Gibbs overshoot of a truncated Fourier series, with a truncated interferogram as example

1. Premises and conventions

Let f(x) be real with period 2π. Each period contains finitely many breakpoints. Between them f is continuously differentiable, and at them f and its derivative f′ have finite one-sided limits. The Fourier coefficients and the partial sum are

c_k = (1/2π) ∫ f(x) exp(−ikx) dx (over one period),
S_N(x) = Σ c_k exp(ikx), summed over k from −N to N.

At a breakpoint x₀ the jump is J = f(x₀+) − f(x₀−), and the midpoint is M = [f(x₀+) + f(x₀−)]/2. We write ν = N + 1/2 and use the sine integral

Si(θ) = ∫₀^θ (sin t)/t dt.

The claim has two parts. First, for every fixed Θ > 0,

S_N(x₀ + θ/ν) → M + (J/π) Si(θ) as N → ∞, uniformly for |θ| ≤ Θ. (A)

Second, for J > 0 the limit curve has its highest point at θ = π, and there it exceeds f(x₀+) by

J [Si(π)/π − 1/2] = 0.08949 J. (B)

The plan is to treat one standard jump explicitly, and then to show that the rest of f contributes the constant M near x₀.

2. The standard jump

Define s(x) = (π − x)/2 for 0 < x < 2π, s(0) = 0, and continue s with period 2π. This sawtooth is odd. At x = 0 it rises from −π/2 to π/2, so its jump is π and its midpoint is 0. Oddness removes the constant and the cosine terms. Integration by parts gives the sine coefficients

(1/π) ∫₀^{2π} [(π − x)/2] sin(kx) dx = 1/k.

The partial sum of s is therefore

s_N(x) = Σ sin(kx)/k, summed over k from 1 to N.

Differentiate it to get Σ cos(kx). To sum the cosines, multiply by 2 sin(t/2) and use

2 sin(t/2) cos(kt) = sin((k + 1/2)t) − sin((k − 1/2)t).

The sum over k telescopes to sin(νt) − sin(t/2). Hence

Σ cos(kt) = sin(νt)/[2 sin(t/2)] − 1/2.

Since s_N(0) = 0, integration from 0 to x gives

s_N(x) = −x/2 + ∫₀^x sin(νt)/[2 sin(t/2)] dt. (1)

3. Extracting the sine integral

Near t = 0 the factor 1/[2 sin(t/2)] behaves as 1/t. We split off this part by defining

h(t) = 1/[2 sin(t/2)] − 1/t for 0 < t ≤ π, h(0) = 0.

The power series of the sine shows that h is continuously differentiable on 0 ≤ t ≤ π. The substitution y = νt turns ∫₀^x sin(νt)/t dt into Si(νx), so equation (1) becomes

s_N(x) = Si(νx) − x/2 + r_N(x), r_N(x) = ∫₀^x h(t) sin(νt) dt, 0 ≤ x ≤ π. (2)

To bound r_N we first show that h increases. Its derivative is

h′(t) = 1/t² − cos(t/2)/[4 sin²(t/2)].

With u = t/2 and 0 < u < π/2, the condition h′ > 0 reads sin u tan u > u². The Cauchy–Schwarz inequality gives

sin u tan u = (∫₀^u cos v dv)(∫₀^u dv/cos² v) ≥ (∫₀^u dv/√(cos v))² > u²,

because 1/√(cos v) > 1 for 0 < v < π/2. So h increases from h(0) = 0 to h(π) = 1/2 − 1/π.

Now integrate r_N by parts:

r_N(x) = −h(x) cos(νx)/ν + (1/ν) ∫₀^x h′(t) cos(νt) dt.

Each of the two terms has magnitude at most h(x)/ν, the second because h′ ≥ 0. Therefore

|r_N(x)| ≤ 2h(x)/ν ≤ (1 − 2/π)/ν. (3)

The bound holds on the whole interval 0 ≤ x ≤ π and goes to zero as N grows.

4. Two consequences for the sawtooth

Close to the jump, set x = θ/ν with 0 ≤ θ ≤ Θ. Once N is large enough that Θ/ν ≤ π, equations (2) and (3) give

|s_N(θ/ν) − Si(θ)| ≤ Θ/(2ν) + (1 − 2/π)/ν.

So s_N(θ/ν) → Si(θ) uniformly. Both s_N and Si are odd, which extends the statement to −Θ ≤ θ ≤ Θ.

Away from the jump we need the limit of Si at infinity. Put x = π in equation (2). Every term sin(kπ)/k is zero, so 0 = Si(νπ) − π/2 + r_N(π), and hence Si(νπ) → π/2. For a general large X choose N such that |X − νπ| ≤ π/2. Then |Si(X) − Si(νπ)| ≤ (π/2)/(X − π/2), which goes to zero. Thus

Si(X) → π/2 as X → ∞. (4)

For any fixed δ with 0 < δ < π, equations (2) to (4) now give s_N(x) → π/2 − x/2 = s(x), uniformly for δ ≤ x ≤ π. By oddness and periodicity, s_N converges to s uniformly on every closed interval that contains no jump of s.

5. From the sawtooth to a general function

Let the jumps of f in one period be J_j at the points x_j, where x₀ is the one of interest and J₀ = J. Subtract a scaled sawtooth for each:

g(x) = f(x) − Σ_j (J_j/π) s(x − x_j).

Each term removes one jump. After its values at the breakpoints are set to the common one-sided limits, g is continuous. It is still piecewise continuously differentiable.

Let g have the Fourier coefficients b_k. Integrating by parts on each piece gives ik b_k as the coefficients of g′, since the boundary terms cancel by continuity and periodicity. Bessel's inequality for g′ makes Σ k²|b_k|² finite. The Cauchy–Schwarz inequality then gives

Σ_{k≠0} |b_k| ≤ (Σ_{k≠0} 1/k²)^{1/2} (Σ_{k≠0} k²|b_k|²)^{1/2} < ∞.

So the Fourier series of g converges uniformly. Its sum is continuous and has the same coefficients as g, hence it equals g.

Partial sums are linear in the function. At x = x₀ + θ/ν the contributions to S_N are as follows.

• The partial sum of g tends to g(x₀).
• Each sawtooth with j ≠ 0 is evaluated away from its own jump for large N, and tends to (J_j/π) s(x₀ − x_j).
• The sawtooth with j = 0 tends to (J/π) Si(θ).

All three limits are uniform for |θ| ≤ Θ. The first two add up to M, because the sawtooth centred at x₀ has midpoint 0 and the other parts are continuous there. This proves (A).

6. Position and height of the overshoot

The slope of the limit curve follows from Si′(θ) = (sin θ)/θ. It is positive for 0 < θ < π and changes sign at each further multiple of π. The change of Si from jπ to (j + 1)π has magnitude

a_j = ∫₀^π (sin u)/(u + jπ) du,

which decreases with j. After θ = π the curve falls by a₁, rises by the smaller a₂, falls by a₃, and so on. It never returns to Si(π). Hence θ = π is the first maximum of Si and its highest point for θ > 0.

Take J > 0 and a window 0 ≤ θ ≤ Θ with Θ > π. The convergence is uniform and the limit curve has a single highest point, so the highest point of S_N in the window tends to θ = π. In the original variable,

(N + 1/2)(x_N − x₀) → π. (5)

The height there tends to M + (J/π) Si(π). Subtracting f(x₀+) = M + J/2 leaves J [Si(π)/π − 1/2], which is (B).

The limiting height does not contain N. More terms move the overshoot towards the jump, while its height tends to a fixed fraction of J. For J < 0 the same formulas give an undershoot on the right of x₀. Since Si is odd, the left side shows the deviation of opposite sign at θ = −π.

7. Numerical illustration: a step at the Ge absorption edge

Let B(σ) be the relative spectral power transmitted by a germanium sample, with σ the wavenumber and E = hcσ the photon energy. The interferogram is sampled at path differences nΔ, and B is zero beyond σ = 1/(2Δ). With the constant part removed and the signal scaled by 2Δ, an ideal two-beam interferometer delivers

c_n = 2Δ ∫₀^{1/(2Δ)} B(σ) cos(2πnΔσ) dσ.

Set x = 2πΔσ and let f(x) = B(σ) for 0 ≤ x < π, continued as an even function with period 2π. The integral becomes c_n = (1/π) ∫₀^π f(x) cos(nx) dx. The samples are thus the Fourier coefficients of f. A boxcar cut that keeps |n| ≤ N gives the reconstructed spectrum

S_N = c₀ + 2 Σ c_n cos(nx), summed over n from 1 to N.

The model replaces the edge by a step between two constant levels: an assumed B₁ = 0.5 below the edge and an assumed B₂ = 0.02 above it. The step is placed at the direct gap of Ge, 0.8 eV (compiled value, room temperature, Waroquiers 2013). This corresponds to σ₀ = 6452 cm⁻¹. The sampling step is Δ = 500 nm, so the band ends at 10000 cm⁻¹, above the edge.

With x₀ = 2πΔσ₀, integration over the two levels gives

c₀ = B₂ + (B₁ − B₂) x₀/π, c_n = (B₁ − B₂) sin(nx₀)/(πn) for n ≥ 1.

The jump at x₀ is J = B₂ − B₁ = −0.48. It is negative, so the undershoot lies on the high-energy side. Its limiting position x − x₀ = π/(N + 1/2) translates into the photon-energy distance

E − E₀ = hc/[(2N + 1)Δ], with E₀ = hcσ₀.

The limiting value at the undershoot is B₂ + J [Si(π)/π − 1/2] = −0.0230. On the low-energy side the overshoot reaches B₁ − J [Si(π)/π − 1/2] = 0.543.

For comparison, the finite sum S_N is evaluated directly at this distance above the edge:

• N = 100: distance 12.3 meV, S_N = -0.0225, undershoot divided by |J| = 0.0885
• N = 200: distance 6.18 meV, S_N = -0.0233, undershoot divided by |J| = 0.0901
• N = 400: distance 3.10 meV, S_N = -0.0231, undershoot divided by |J| = 0.0899

All three fractions agree with the limit 0.0895 to within 3 percent. The reconstructed power is negative at each of these points, although the model spectrum is positive everywhere in the band. This negative dip comes from the boxcar cut: a longer scan moves it closer to the edge, and its depth tends to the fixed fraction 0.0895 of the step.

The plot below shows the reconstructed spectrum S_N near the edge for N = 100 and N = 200, with the levels B₁ = 0.5 and B₂ = 0.02 and the sampling step Δ = 500 nm held fixed. With the larger N the ripples are narrower and crowd towards the edge, but the highest and lowest points stay close to the same two limiting values.

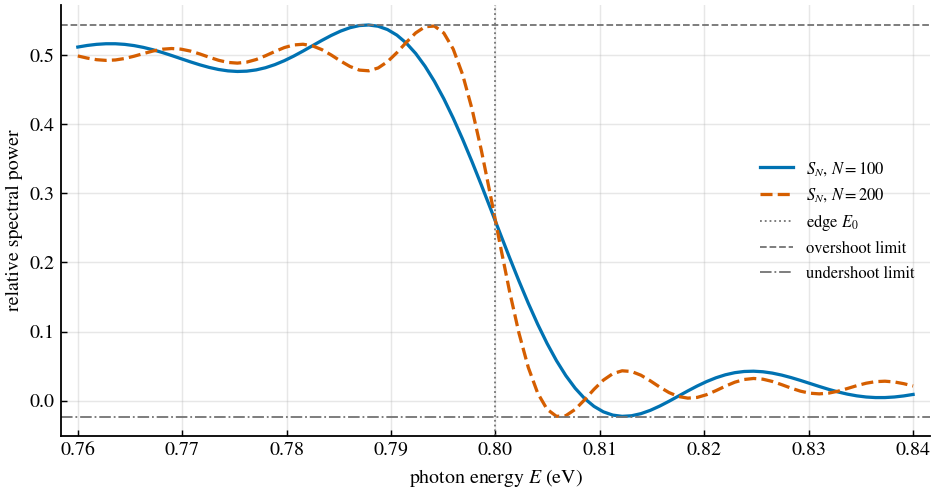

